Absorption and the shape of a threshold voxel at 405 nm

I take a Gaussian focus of 1/e² intensity radius w and Rayleigh range zR, with z measured from the focal plane along the beam. The exposure time is fixed, and the resist is written wherever its N-photon dose, proportional to I^N, exceeds a sharp threshold. Since I^N ≥ Ith^N is the same condition as I ≥ Ith, N drops out of the geometry at given w. I write p = P/Pth > 1, where Pth is the power that brings the focal point itself to threshold.

In a transparent resist the written region is

p · exp[−2r²/(w²(1 + z²/zR²))] / (1 + z²/zR²) ≥ 1.

Setting z = 0 gives the focal-plane width w √(2 ln p). Setting r = 0 gives 1 + z²/zR² = p, hence the length 2 zR √(p − 1).

The assumption I want to examine is transparency. It enters in the second step, where the axial intensity is taken to change through beam spreading alone. For one-photon writing this conflicts with the mechanism: the exposure is driven by absorbed light, so the absorption coefficient α must be positive.

**Putting absorption in**

I keep α uniform and independent of dose, and I let index-matched, transparent, non-reflecting media surround the film. For a field envelope E multiplying exp(ikz − iωt), the paraxial equation in the film is

∇⊥²E + 2ik ∂E/∂z + ikαE = 0.

The transparent Gaussian solution times exp(−αz/2) satisfies it. The intensity therefore gains a factor exp(−αz), normalised to 1 at the focal plane. At fixed focal depth, P and Pth are attenuated equally on the way in, so p is unchanged. So is the focal-plane width.

With ζ = z/zR and a = α zR, the ends of the voxel on the axis obey

(1 + ζ²) exp(aζ) = p, or ln(1 + ζ²) + aζ = ln p.

**Expanding the ends**

Let s = √(p − 1). I hold p fixed and expand for small a, starting at the far end: ζ = s + aζ₁ + a²ζ₂ + …

First order: (2s/p) ζ₁ + s = 0, so ζ₁ = −p/2.

Second order: (2s/p) ζ₂ + [(1 − s²)/p²] ζ₁² + ζ₁ = 0. With s² = p − 1 this gives ζ₂ = p(3p − 2)/(8s).

The near end follows from s → −s. Its ζ₁ is the same and its ζ₂ has the opposite sign. Thus, to second order in a,

ζ(far) = s − ap/2 + a²p(3p − 2)/(8s)
ζ(near) = −s − ap/2 − a²p(3p − 2)/(8s).

The first correction is a displacement, not a stretch. Both ends move towards the source by

Δ = α zR² p/2.

The length changes at second order:

L = 2 zR √(p − 1) · [1 + α² zR² p(3p − 2)/(8(p − 1))].

The added term is positive for p > 1. The near end moves further towards the source than the far end does, so the voxel lengthens.

**Size for the diode writer**

I use a model resist with assumed refractive index 1.5 and assumed α = 500 cm⁻¹. The assumed focal radius is w = 500 nm, and I set p = 2. With λ the vacuum wavelength, zR = πnw²/λ = 2910 nm, so a = 0.145.

| Quantity | Transparent | With absorption, expansion | With absorption, numerical root |
|---|---|---|---|
| Shift towards source (nm) | 0 | 423 | 434 |
| Length (nm) | 5820 | 5940 | 5950 |

The expanded shift is 7.3 % of the transparent length, while the length itself grows by 2.1 %. In this model the error is mainly one of position.

The shift towards the source is compared with the growth in length as α varies, each from the numerical roots and from the expansion, with p = 2, w = 500 nm, n = 1.5 and λ = 405 nm held fixed. The shift sets in linearly, while the growth starts flat and stays the smaller of the two over the plotted range. Towards larger α the expansion increasingly underestimates both.

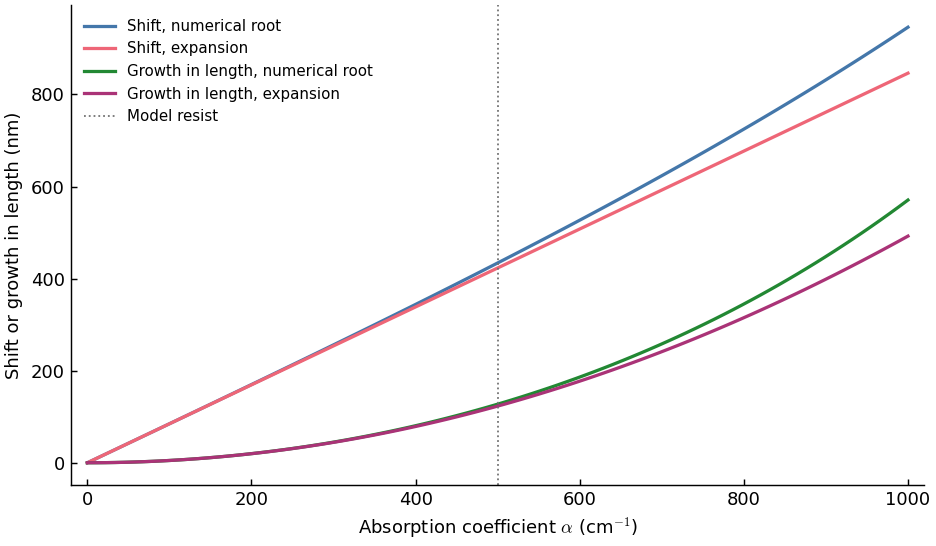

I must also check that these two roots bound the whole written segment on the axis. The derivative of (1 + ζ²) exp(aζ) has the sign of aζ² + 2ζ + a, whose zeros for a < 1 are [−1 ± √(1 − a²)]/a. The lower zero lies beyond ζ = −1/a, that is, more than 1/α in front of the focus. I assume a film 10000 nm thick with the focus 5000 nm below its front face. That depth is less than 1/α = 20000 nm, and both film faces are below threshold on the axis. There is then one crossing on each side of the focus, and the voxel is closed inside the film.

**Correcting the position**

To put the voxel's axial midpoint back at the intended depth, I move the focus deeper by Δ, to first order in a. The light then crosses an extra thickness Δ of resist. Keeping p fixed requires the incident power to rise by the factor exp(αΔ), which is 2.1 % more power here.